# Threshold field for polar-optical runaway

## The claim and its conventions

An electron in an isotropic parabolic band, $E=\hbar^2k^2/2m$, is coupled to one dispersionless longitudinal optical mode of energy $\hbar\omega$. The lattice is at zero temperature, so the electron can emit phonons but finds none to absorb. Units are SI, $e>0$, and $F$ is the magnitude of the electric field. The coupling constant is

$$\alpha=\frac{e^2\Delta}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}},\qquad \Delta=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}>0,$$

where $\varepsilon_\infty$ and $\varepsilon_s$ are the relative permittivities above and below the mode frequency.

Let $S(E)$ be the mean energy lost per unit path length. The claim is that $S$ has the maximum

$$S_{\max}=C\,\alpha\sqrt{\hbar m}\,\omega^{3/2},\qquad C=\sqrt2\,\max_{u>0}\frac{u}{\cosh^2u},$$

with $C=$ 0.633. For electrons that travel along the electric force, a force $eF>S_{\max}$ cannot be balanced by this mode alone. The threshold field is $F_c=S_{\max}/e$.

Two abbreviations shorten the algebra:

$$\ell=\sqrt{\frac{\hbar}{2m\omega}},\qquad x=\frac{E}{\hbar\omega}.$$

They give $k\ell=\sqrt x$ and a speed $v=\hbar k/m=2\omega\ell\sqrt x$.

**Predict first.** What is $S$ for $x<1$?

It is zero: the electron cannot pay for a phonon. Both routes therefore need a calculation for $x>1$ only. After one emission the wavenumber is $k'$, with $k'\ell=\sqrt{x-1}$.

## Route 1: count the final states in momentum space

### Step 1: the emission rate

In a crystal of volume $V$ the Fröhlich coupling to the phonon of wavevector $\mathbf q$ is

$$|V_q|^2=\frac{4\pi\alpha\ell(\hbar\omega)^2}{Vq^2}.$$

Fermi's golden rule gives the emission rate

$$\Gamma=\frac{2\pi}{\hbar}\sum_{\mathbf q}|V_q|^2\,\delta\!\left(E_{\mathbf k}-E_{\mathbf k-\mathbf q}-\hbar\omega\right).$$

Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The energy given up by the electron is $\hbar^2(2kq\mu-q^2)/2m$.

**Predict the next step.** Which variable should the delta function remove?

The coupling does not depend on $\mu$, so remove $\mu$. Its integral contributes $m/(\hbar^2kq)$ whenever the required $\mu$ lies between $-1$ and $1$. With $\sum_{\mathbf q}\to V(2\pi)^{-3}\int 2\pi q^2\,dq\,d\mu$,

$$\Gamma=\frac{2\alpha\ell(\hbar\omega)^2m}{\hbar^3k}\int_{q_-}^{q_+}\frac{dq}{q}.$$

The limits are the shortest and longest possible differences between vectors of lengths $k$ and $k'$, so $q_\pm=k\pm k'$. Since $m/\hbar=1/(2\omega\ell^2)$,

$$\Gamma=\frac{\alpha\omega}{k\ell}\ln\frac{k+k'}{k-k'}.$$

### Step 2: choose a variable that removes the roots

Set $\sqrt x=\cosh u$ with $u>0$. Then $k'/k=\tanh u$, and the logarithm is $2u$:

$$\Gamma=\frac{2\alpha\omega u}{\cosh u}.$$

**Predict.** How does a loss per time become a loss per length?

Each emission removes $\hbar\omega$, so the mean power loss is $\hbar\omega\Gamma$. Division by $v=2\omega\ell\cosh u$ yields

$$S=\frac{\hbar\omega\Gamma}{v}=\frac{\alpha\hbar\omega}{\ell}\,\frac{u}{\cosh^2u}.$$

One factor of $\cosh u$ comes from the rate and the other from the speed.

### Step 3: find the peak

Differentiation gives

$$\frac{d}{du}\frac{u}{\cosh^2u}=\frac{1-2u\tanh u}{\cosh^2u}.$$

The product $u\tanh u$ rises steadily from zero without bound. The derivative thus changes sign once, from positive to negative, at

$$2u_c\tanh u_c=1.$$

The root is $u_c=$ 0.772, and the corresponding energy is $E_c=\hbar\omega\cosh^2u_c$, or 1.72 times $\hbar\omega$. Because $\hbar\omega/\ell=\sqrt2\,\sqrt{\hbar m}\,\omega^{3/2}$,

$$S_{\max}=\sqrt2\,\frac{u_c}{\cosh^2u_c}\,\alpha\sqrt{\hbar m}\,\omega^{3/2}.$$

This is the stated maximum.

### Step 4: turn a peak into a threshold

Consider an ensemble of electrons, all moving along the force, with any spread of energies. Angle brackets denote the ensemble average. The field supplies power $eFv$ to each electron, and the mode removes $vS(E)$ on average:

$$\frac{d\langle E\rangle}{dt}=eF\langle v\rangle-\langle vS(E)\rangle\ge(eF-S_{\max})\langle v\rangle.$$

**Predict.** Can the left side vanish when $eF>S_{\max}$?

It cannot, because $\langle v\rangle>0$. No distribution of energies makes such a collinear stream steady. This completes the first derivation.

**Now tilt the velocities.** Let $v_\parallel$ be the velocity component along the force, and let $\eta=\langle v_\parallel\rangle/\langle v\rangle$. A steady state requires $eF\langle v_\parallel\rangle=\langle vS\rangle\le S_{\max}\langle v\rangle$, hence

$$eF\,\eta\le S_{\max}.$$

For $\eta=1$ this is the collinear threshold. For $0<\eta<1$ the bound excludes a steady state only above the larger field $F_c/\eta$.

## Route 2: let the electron meet its own phonon in real space

This route uses no momentum-space coupling and no count of final states. It takes the coupling from electrostatics and reads the emission rate from the decay of a plane wave.

### Step 1: the coupling from two fixed charges

Let $U(\mathbf r)$ be the electron's potential energy in the fluctuating field of the mode. It is linear in the oscillator coordinates. Its zero-point correlation is

$$W(r)=\langle0|U(\mathbf r)U(0)|0\rangle.$$

Place two fixed electrons a distance $r$ apart. Completing the square for the displaced oscillators, all of energy $\hbar\omega$, gives the lattice energy $-\langle0|(U_1+U_2)^2|0\rangle/\hbar\omega$. Its part that depends on separation is $-2W(r)/\hbar\omega$.

**Predict.** What does macroscopic electrostatics call this same energy?

It is the Coulomb energy with the lattice relaxed minus that with the lattice frozen:

$$\frac{e^2}{4\pi\varepsilon_0r}\left(\frac1{\varepsilon_s}-\frac1{\varepsilon_\infty}\right)=-\frac{e^2\Delta}{4\pi\varepsilon_0r}.$$

Equating the two expressions and inserting $\alpha$ gives

$$W(r)=\frac{\hbar\omega e^2\Delta}{8\pi\varepsilon_0r}=\alpha(\hbar\omega)^2\frac{\ell}{r}.$$

### Step 2: the complex energy shift

To second order in $U$, the electron emits a phonon at one point, travels with energy $E-\hbar\omega$, and reabsorbs the phonon at another point. For $E>\hbar\omega$ its outgoing Green function is

$$G(r)=-\frac{m}{2\pi\hbar^2}\frac{e^{ik'r}}{r}.$$

The energy shift of the plane wave is therefore

$$\Sigma(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\,W(r)G(r).$$

Averaging the plane wave over directions replaces it by $\sin(kr)/(kr)$. With $2m/\hbar^2=1/(\hbar\omega\ell^2)$,

$$\Sigma(k)=-\frac{\alpha\hbar\omega}{k\ell}\int_0^\infty\frac{\sin(kr)\,e^{ik'r}}{r}\,dr.$$

**Predict.** Which part of $\Sigma$ describes emission?

The amplitude evolves as $\exp[-i(E+\Sigma)t/\hbar]$. Its squared magnitude decays at the rate $\Gamma=-2\,\mathrm{Im}\,\Sigma/\hbar$, so the imaginary part is needed.

### Step 3: the remaining integral

Write $p=k-k'$ and $q=k+k'$, and add a damping factor $e^{-sr}$ with $s>0$. The product of sines becomes

$$\sin(kr)\sin(k'r)=\tfrac12[\cos(pr)-\cos(qr)].$$

Define

$$J_s=\frac12\int_0^\infty e^{-sr}\,\frac{\cos(pr)-\cos(qr)}{r}\,dr.$$

Hold $p$ fixed and differentiate with respect to $q$. The factor $1/r$ disappears, and $\partial J_s/\partial q=q/[2(s^2+q^2)]$. Since $J_s=0$ at $q=p$, integration gives

$$J_s=\frac14\ln\frac{s^2+q^2}{s^2+p^2}.$$

Now let $s\to0$. With $w=k'/k$, the limit is $\tfrac12\ln(q/p)=\operatorname{artanh}w$, and

$$\Gamma=\frac{2\alpha\omega}{k\ell}\operatorname{artanh}w.$$

### Step 4: locate the last balance point

At zero temperature and lowest order in $\alpha$, each decay creates one phonon. Energy conservation gives $1/x=1-w^2$. Hence

$$S=\frac{\hbar\omega\Gamma}{v}=\frac{\alpha\hbar\omega}{\ell}\,h(w),\qquad h(w)=(1-w^2)\operatorname{artanh}w,$$

for $0<w<1$.

Follow a collinear stream with a sharp energy $E$ along its path coordinate $z$, and replace discrete emissions by their mean loss:

$$\frac{dE}{dz}=eF-S(E).$$

Balance requires $h(w)=f$, where $f=eF\ell/(\alpha\hbar\omega)$.

**Predict.** How many balance energies exist for a weak field?

There are two. The slope is $h'(w)=1-2w\operatorname{artanh}w$. It falls steadily from 1 and changes sign once, while $h$ vanishes at both ends of the interval. At the lower balance energy, $S$ rises through $eF$, so a small energy excess is lost again. At the upper one, $S$ falls through $eF$, so a small excess grows.

As $F$ rises, the two balance energies merge where

$$2w_c\operatorname{artanh}w_c=1,\qquad h(w_c)=\frac{1-w_c^2}{2w_c}.$$

The threshold force is thus

$$eF_c=\frac{1-w_c^2}{\sqrt2\,w_c}\,\alpha\sqrt{\hbar m}\,\omega^{3/2}.$$

Its numerical coefficient is 0.633. Above this force no balance energy exists, and $dE/dz\ge eF-eF_c>0$. This completes the second derivation.

## Put numbers into a model oxide channel

Take a single-mode model of a β-(AlGa)₂O₃ channel with an assumed band mass of 0.31 free-electron masses, an assumed mode energy of 48 meV and an assumed coupling $\alpha=$ 1.5. The results below belong to this model.

| Quantity | Value |
|---|---:|
| Length $\ell$ | 1.60 nm |
| Energy at peak loss | 82.7 meV |
| Peak loss $S_{\max}$ | 20.1 meV/nm |
| Threshold field $F_c$ | 2.01 × 10⁵ V/cm |

**Try a field below threshold.** At 10⁵ V/cm, where are the two balance energies?

Solve $u/\cosh^2u=f$ on each side of $u_c$, then use $E=\hbar\omega\cosh^2u$. The stable balance lies at 50.7 meV and the unstable one at 360 meV. In the sharp-energy model, a stream that starts between them relaxes to the lower energy. One that starts above the upper energy runs away even at this field. The threshold $F_c$ is the field above which every starting energy runs away.

Solving $u/\cosh^2u=f$ on each side of $u_c$ means finding where the mean loss $S$ crosses the applied force $eF$. Both are plotted against $u$ for the model channel, with the band mass at 0.31 free-electron masses, $\hbar\omega=$ 48 meV, $\alpha=$ 1.5 and the field at 10⁵ V/cm. The left crossing is the stable balance and the right one the unstable balance, while the line at $eF_c$ touches the curve only at its peak.

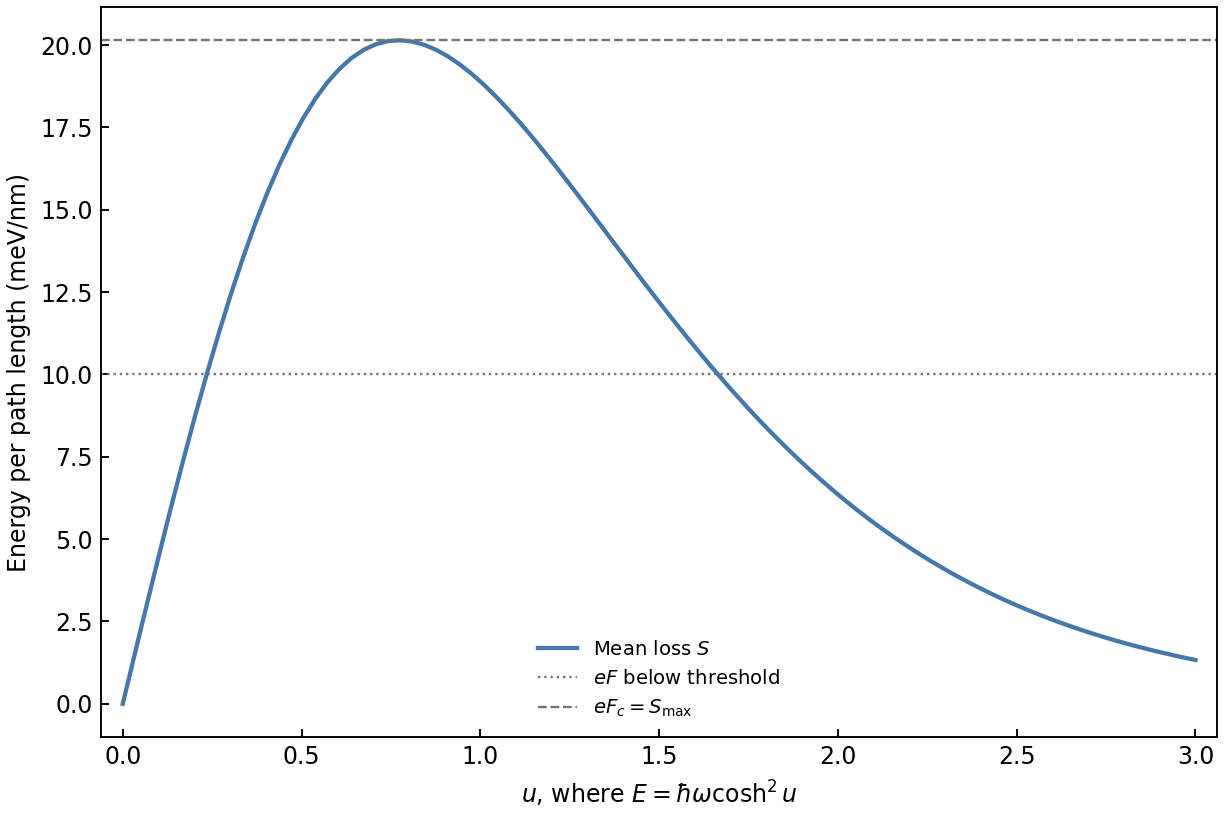

**One last prediction.** If $\Delta$ and $m$ stay fixed, does $F_c$ grow as $\omega^{3/2}$?

It does not, because $\alpha$ itself contains $\omega^{-1/2}$. Inserting its definition gives

$$F_c=\frac{u_c}{\cosh^2u_c}\,\frac{e\Delta\,m\omega}{4\pi\varepsilon_0\hbar}.$$

At fixed $\Delta$ the threshold is proportional to both $m$ and $\omega$. The power $3/2$ applies at fixed $\alpha$.

## What each route assumes

**Both routes** assume an isotropic parabolic band, one dispersionless mode, zero lattice temperature, linear long-range polar coupling and an emission rate to lowest order in $\alpha$. The field is not included in the emission event itself. The threshold also takes the velocity to lie along the force; this is a separate premise, since emission can change the electron's direction.

**Route 1** assumes the Fröhlich form of $|V_q|^2$ and the golden rule, with energy conserved in each emission. Its balance argument averages over any distribution of energies in a collinear stream.

**Route 2** assumes that macroscopic electrostatics fixes the coupling at every separation $r$, and that the plane wave decays exponentially with the second-order complex energy shift. Its balance argument assumes a sharp stream energy and a continuous mean loss.